## Locating an ionisation ring from density readings

### Problem

An inductive etcher for wafers of diameter 200 mm has absorbing plates a distance $h=$ 100 mm apart and an absorbing cylindrical side wall at radius $b=$ 150 mm. Ionisation takes place in a thin ring, coaxial with the chamber, of unknown radius $a$ and unknown total rate $\mathcal R$ (electron–ion pairs per second). Three probes in the midplane give the plasma density. The readings are made for this exercise and rounded as data are.

| Reading | Radius (mm) | Density (m⁻³) |
|---|---:|---:|
| $n_0$ | 0 | 1.21 × 10¹⁷ |
| $n_1$ | 40 | 1.72 × 10¹⁷ |
| $n_2$ | 100 | 1.01 × 10¹⁷ |

Each reading has an independent relative standard deviation $s=$ 2 %. The lengths in the table and the chamber dimensions are taken as exact. The ambipolar diffusion coefficient is constant, with the assumed value $D=$ 10 m²/s.

Infer $a$, the centre-to-ring density ratio $\eta=n(0)/n(a)$ and $\mathcal R$, with their standard deviations. Use $n_0$ and $n_2$ for the inference and keep $n_1$ as a test.

### Density on both sides of the ring

The steady state obeys $D\nabla^2 n+S=0$, with $n=0$ on every absorbing surface and no volume recombination. Let the plates lie at $z=0$ and $z=h$, and let the source have the lowest axial mode:

$$
S=\sigma\,\delta(r-a)\sin kz,\qquad k=\frac{\pi}{h}.
$$

Here $\sigma$ is the midplane ionisation rate per unit area of the cylinder $r=a$. Setting $n=N(r)\sin kz$ gives

$$
N''+\frac{N'}{r}-k^2N=-\frac{\sigma}{D}\,\delta(r-a).
$$

Inside the ring, regularity on the axis selects $N=n_0I_0(kr)$. Hence

$$
\eta=\frac{n(0)}{n(a)}=\frac{1}{I_0(ka)}.
$$

The side wall does not enter this ratio. It does enter the outer solution. With $x=ka$ and $\beta=kb$, define

$$
g(u)=I_0(\beta)K_0(u)-K_0(\beta)I_0(u),
$$

which vanishes at $u=\beta$. Continuity at the ring then gives

$$
N(r)=n_0I_0(x)\,\frac{g(kr)}{g(x)},\qquad a\le r\le b.
$$

The source fixes the jump in slope, $N'(a^+)-N'(a^-)=-\sigma/D$. The Wronskian of the modified Bessel functions yields

$$
x\left[I_1(x)g(x)-I_0(x)g'(x)\right]=I_0(\beta), \tag{1}
$$

so that the jump condition becomes

$$
\sigma=\frac{Dn_0I_0(\beta)}{a\,g(x)}.
$$

Integrating the source over the chamber gives $\mathcal R=2\pi a\sigma(2h/\pi)=4ah\sigma$, and therefore

$$
\mathcal R=4hDn_0\,\frac{I_0(\beta)}{g(x)}. \tag{2}
$$

### Inversion

Let $r_2$ be the radius of the outer probe and $\rho=n_2/n_0$. If the ring lay at or beyond this probe, the inner solution would give $\rho=I_0(kr_2)>1$. The data give $\rho=$ 0.835, so the ring lies inside $r_2$, and

$$
\rho=\frac{I_0(x)\,g(kr_2)}{g(x)}. \tag{3}
$$

As $x$ grows from 0 to $kr_2$, $I_0(x)$ rises and $g(x)$ falls. The right side of (3) thus increases steadily from 0 to $I_0(kr_2)$, and there is one root. Numerically, $x=$ 2.199, which gives

- ring radius $a=x/k=$ 70.0 mm;
- density ratio $\eta=$ 0.381, a central dip $1-\eta$ of 61.9 %;
- total ionisation rate $\mathcal R=$ 5.45 × 10¹⁸ s⁻¹, for the assumed $D$.

The probe at $r_1=$ 40 mm lies inside the inferred ring. Its predicted density is $n_0I_0(kr_1)=$ 1.74 × 10¹⁷ m⁻³. The logarithmic residual

$$
\Delta=\ln\frac{n_1}{n_0I_0(kr_1)}
$$

is −0.00981. Its standard deviation from the two independent readings is $\sqrt2\,s=$ 0.0283, to first order. The residual is smaller in magnitude than this, so the third reading agrees with the inner solution within one standard deviation.

### Propagation of the reading errors

Let $u_0=\delta n_0/n_0$ and $u_2=\delta n_2/n_2$ be small relative errors. To first order, $\delta\ln\rho=u_2-u_0$. Differentiating (3) and using (1),

$$
\frac{d\ln\rho}{dx}
=\frac{I_1(x)}{I_0(x)}-\frac{g'(x)}{g(x)}
=\frac{I_0(\beta)}{x\,I_0(x)g(x)}.
$$

Since $k$ is fixed, $\delta a/a=\delta x/x$, and hence

$$
\frac{\delta a}{a}=P(u_2-u_0),\qquad
P=\frac{I_0(x)g(x)}{I_0(\beta)}.
$$

For the density ratio, $\delta\ln\eta=-[I_1(x)/I_0(x)]\,\delta x$, or

$$
\frac{\delta\eta}{\eta}=-Q(u_2-u_0),\qquad
Q=\frac{x\,I_1(x)g(x)}{I_0(\beta)}.
$$

For the rate, (2) gives $\delta\ln\mathcal R=u_0-[g'(x)/g(x)]\,\delta x$. Substituting $\delta x=xP(u_2-u_0)$ and using (1) once more, the coefficient of $u_2-u_0$ becomes

$$
-\frac{x\,I_0(x)g'(x)}{I_0(\beta)}=1-Q.
$$

Consequently

$$
\frac{\delta\mathcal R}{\mathcal R}=Q\,u_0+(1-Q)\,u_2.
$$

An error common to both readings, $u_0=u_2$, cancels from $a$ and $\eta$ but passes in full to $\mathcal R$. For independent errors, the variances add:

$$
\frac{s_a}{a}=\sqrt2\,P s,\qquad
\frac{s_\eta}{\eta}=\sqrt2\,Q s,\qquad
\frac{s_{\mathcal R}}{\mathcal R}=s\sqrt{Q^2+(1-Q)^2}.
$$

At the inferred root, $P=$ 0.233 and $Q=$ 0.373. The results are

| Quantity | Value | Standard deviation |
|---|---:|---:|
| $a$ (mm) | 70.0 | 0.5 |
| $\eta$ | 0.381 | 0.004 |
| $\mathcal R$ (s⁻¹) | 5.45 × 10¹⁸ | 8.0 × 10¹⁶ |

The last standard deviation is conditional on the assumed $D$. Because $\mathcal R\propto D$, a relative change in $D$ changes $\mathcal R$ by the same relative amount and leaves $a$ and $\eta$ unchanged.

### Ring radius for a prescribed dip

Suppose the dip $1-\eta$ must not exceed $\varepsilon=$ 10 %. Since $I_0$ increases with its argument, the condition is

$$
a\le a_\varepsilon=\frac{h}{\pi}x_\varepsilon,\qquad
I_0(x_\varepsilon)=\frac{1}{1-\varepsilon}.
$$

A closed sufficient condition follows from the series

$$
I_0(x)=\sum_{m=0}^{\infty}\frac{(x^2/4)^m}{(m!)^2}\le e^{x^2/4},
$$

which implies

$$
1-\frac1{I_0(x)}\le1-e^{-x^2/4}\le\frac{x^2}{4}.
$$

Thus $a\le2h\sqrt\varepsilon/\pi$ guarantees the prescribed dip. To leading order in small $\varepsilon$ it coincides with the full condition, because $1-1/I_0(x)=x^2/4+O(x^4)$.

Here the sufficient bound is 20.1 mm and the full limit is $a_\varepsilon=$ 20.9 mm. The inferred ring radius exceeds both, so at this plate spacing the ring must be made smaller to meet the prescribed dip.

The plot below shows the central dip and its upper bound $x^2/4$ against the ring radius, on logarithmic axes, for the plate distance $h=$ 100 mm. The two curves nearly coincide for small rings and cross the prescribed limit at almost the same radius. At the inferred radius they have separated clearly, and the full dip of 61.9 % lies far above the limit.

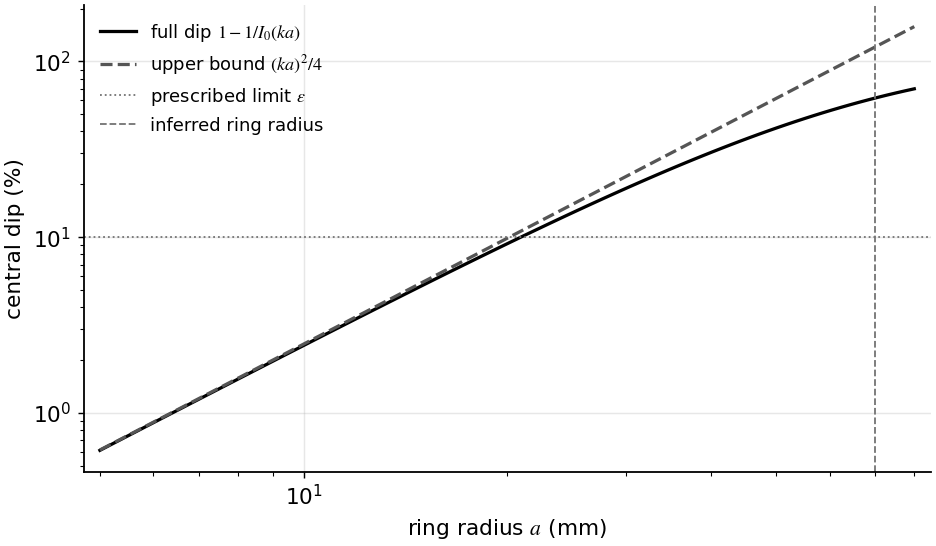

